# Oxide and silicon steps after reoxidation of a window

## Setting and conventions

A flat silicon wafer carries a thermally grown field oxide of thickness $x_f$. A window is etched through it down to the silicon, and the whole wafer is oxidised again in steam for a time $t$.

- $w(t)$: oxide thickness in the window, $w(0)=0$.
- $X(t)$: oxide thickness in the field, $X(0)=x_f$.
- $y$: height, positive outward; $y=0$ is the silicon surface before the first oxidation.
- $s$: silicon step, the height of the silicon surface in the field minus that in the window.
- $z$: top step, the height of the oxide surface in the field minus that in the window.

**Premises**

1. Growth is one-dimensional in both regions. The steps refer to the flat areas on either side of the window edge.
2. Oxidant crosses the oxide in a quasi-steady state and reacts at the silicon interface by a first-order, irreversible reaction.
3. The transport and reaction parameters are constant during reoxidation and the same in both regions.
4. The etch removes all oxide in the window, no silicon, and no field oxide.
5. All silicon consumed stays in the oxide above it. The oxide expands along $y$, with fixed atomic densities.

## 1. Growth law

Let $C^*$ be the oxidant concentration in the oxide in equilibrium with the gas, $C_0$ that at the outer oxide surface, and $C_i$ that at the silicon interface. For oxide thickness $x$, the quasi-steady state makes three fluxes equal:

$$F=h_g(C^*-C_0)=\frac{D}{x}(C_0-C_i)=kC_i .$$

Here $h_g$ is the gas-side transfer coefficient, $D$ the diffusivity and $k$ the reaction rate constant. Write each concentration difference in terms of $F$:

$$C^*-C_0=\frac{F}{h_g},\qquad C_0-C_i=\frac{Fx}{D},\qquad C_i=\frac{F}{k}.$$

Their sum is $C^*$, hence

$$F=\frac{C^*}{1/h_g+1/k+x/D}.$$

Let $N$ be the number of oxidant molecules consumed per unit volume of oxide formed. For $\mathrm{Si}+2\,\mathrm{H_2O}\to\mathrm{SiO_2}+2\,\mathrm{H_2}$, $N$ is twice the number density of $\mathrm{SiO_2}$ units. Then $N\,dx/dt=F$. Multiply numerator and denominator by $2D$:

$$\frac{dx}{dt}=\frac{B}{A+2x},\qquad A=2D\left(\frac1k+\frac1{h_g}\right),\qquad B=\frac{2DC^*}{N}.$$

Separate variables and integrate from thickness $x_0$ at $t=0$:

$$x^2+Ax=x_0^2+Ax_0+Bt. \tag{1}$$

## 2. The two thicknesses

Apply (1) with $x_0=0$ in the window and $x_0=x_f$ in the field:

$$w^2+Aw=Bt,\qquad X^2+AX=x_f^2+Ax_f+Bt.$$

Both regions see the same $B$ and $t$. Subtraction removes $Bt$:

$$\boxed{X^2+AX-w^2-Aw=x_f^2+Ax_f} \tag{2}$$

Completing the square and taking the non-negative thickness gives

$$w=-\frac A2+\sqrt{\frac{A^2}{4}+Bt},\qquad X=-\frac A2+\sqrt{\left(x_f+\frac A2\right)^2+Bt}. \tag{3}$$

Define the thickness difference $d=X-w$. The left side of (2) factorises as $(X-w)(X+w+A)$, so

$$d=\frac{x_f(x_f+A)}{X+w+A}. \tag{4}$$

The numerator is fixed, while $X$ and $w$ grow without bound. So $d$ falls steadily from $x_f$ at $t=0$ towards zero.

## 3. Silicon consumed

Let $n_{\rm Si}$ be the number density of atoms in silicon and $n_{\rm ox}$ that of silicon atoms in the oxide. Oxide of thickness $x$ on area $S$ holds $n_{\rm ox}Sx$ silicon atoms. They came from a silicon layer of thickness $\ell$ holding $n_{\rm Si}S\ell$ atoms. Premise 5 equates the two:

$$\ell=ax,\qquad a=\frac{n_{\rm ox}}{n_{\rm Si}}.$$

Take $0<a<1$: the oxide is thicker than the silicon it replaces.

## 4. Heights of the four surfaces

**Field.** The first oxidation consumes $ax_f$, the second $a(X-x_f)$. The total is $aX$. The oxide surface lies $X$ above the silicon:

$$y_{\rm Si}^{\rm field}=-aX,\qquad y_{\rm top}^{\rm field}=(1-a)X.$$

**Window.** The first oxidation consumed $ax_f$ here too. Etching removes that oxide but does not restore the silicon, so reoxidation starts at $y=-ax_f$ and consumes a further $aw$:

$$y_{\rm Si}^{\rm window}=-a(x_f+w),\qquad y_{\rm top}^{\rm window}=-ax_f+(1-a)w.$$

## 5. The steps

Subtract window from field:

$$\boxed{s=a(w+x_f-X)} \tag{5}$$

$$\boxed{z=(1-a)(X-w)+ax_f} \tag{6}$$

In terms of $d$,

$$s=a(x_f-d),\qquad z=ax_f+(1-a)d,\qquad z-s=d.$$

The last relation is the geometric closure: the two steps differ by the difference in oxide thickness.

## 6. Limits

**Start.** At $t=0$, $d=x_f$, so $s=0$ and $z=x_f$. The silicon is level after the etch, and the top step is the full field oxide.

**Initial slope.** From the growth law, $\dot w(0)=B/A$ and $\dot X(0)=B/(A+2x_f)$. Therefore

$$\dot s(0)=aB\left(\frac1A-\frac1{A+2x_f}\right)=\frac{2aBx_f}{A(A+2x_f)}.$$

It is positive: the bare window consumes silicon faster than the covered field.

**Long times.** Insert (3) in the denominator of (4):

$$d=\frac{x_f(x_f+A)}{\sqrt{Bt+A^2/4}+\sqrt{Bt+(x_f+A/2)^2}} .$$

Each root divided by $\sqrt{Bt}$ tends to 1, so

$$\sqrt{Bt}\;d\to\frac{x_f(x_f+A)}{2},\qquad d\to0.$$

Hence

$$\boxed{s\to ax_f,\qquad z\to ax_f\qquad(t\to\infty)}$$

The silicon step rises to this value and the top step falls to it. The limit is the silicon consumed beneath the original field oxide: the oxide thicknesses become equal, but the silicon removed from the window with the etched oxide stays missing.

## 7. Time to reach a chosen fraction of the step

Let $f=s/(ax_f)$, with $0\le f<1$. Then $d=(1-f)x_f$. The top step has covered the same fraction of its own path, since

$$\frac{x_f-z}{(1-a)x_f}=\frac{x_f-d}{x_f}=f.$$

Equation (4) gives the sum of the thicknesses:

$$X+w+A=\frac{x_f+A}{1-f}.$$

Subtract $X-w=(1-f)x_f$:

$$2w+A=\frac{x_f+A}{1-f}-(1-f)x_f.$$

The window law reads $4Bt=(2w+A)^2-A^2$. The required time is therefore

$$t_f=\frac{1}{4B}\left\{\left[\frac{x_f+A}{1-f}-(1-f)x_f\right]^2-A^2\right\}. \tag{7}$$

The ratio $a$ cancels: it sets the size of the steps, not the time at which a given fraction is reached.

## 8. Numerical illustration

A field oxide of $x_f=$ 500 nm has a window reoxidised in steam at 1000 °C for 3600 s. The model uses the assumed parameters $A=$ 200 nm, $B=$ 80 nm²/s and $a=$ 0.44. The temperature enters through $A$ and $B$, and the results are those of this model.

The growth term is $Bt=$ 2.88 × 10⁵ nm². Equations (3), (5) and (6) give:

| Quantity | Value in nm |
|---|---|
| Window oxide $w$ | 446 |
| Field oxide $X$ | 705 |
| Difference $X-w$ | 259 |
| Silicon step $s$ | 106 |
| Top step $z$ | 365 |
| Common long-time limit $ax_f$ | 220 |

The silicon step has reached the fraction $f=$ 0.482 of its limit. Setting $f=1/2$ in (7) gives $t_{1/2}=$ 4010 s, longer than the chosen oxidation. At the chosen time both steps have thus covered less than half of their way to $ax_f$.

Step height is plotted against the reoxidation time $t$ for the top step $z$ and the silicon step $s$, with $x_f=$ 500 nm, $A=$ 200 nm, $B=$ 80 nm²/s and $a=$ 0.44 held fixed. The top step falls and the silicon step rises towards the common limit $ax_f$, and both are halfway there at $t_{1/2}$. The approach is fast at first and then slow, so that the two curves are still clearly apart at the end of the range.

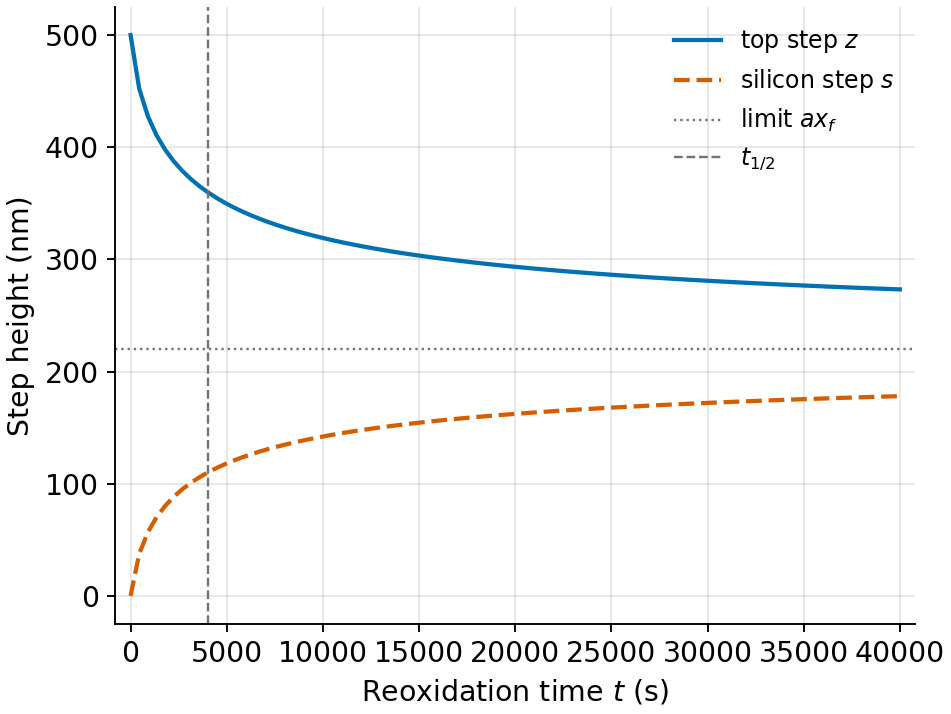

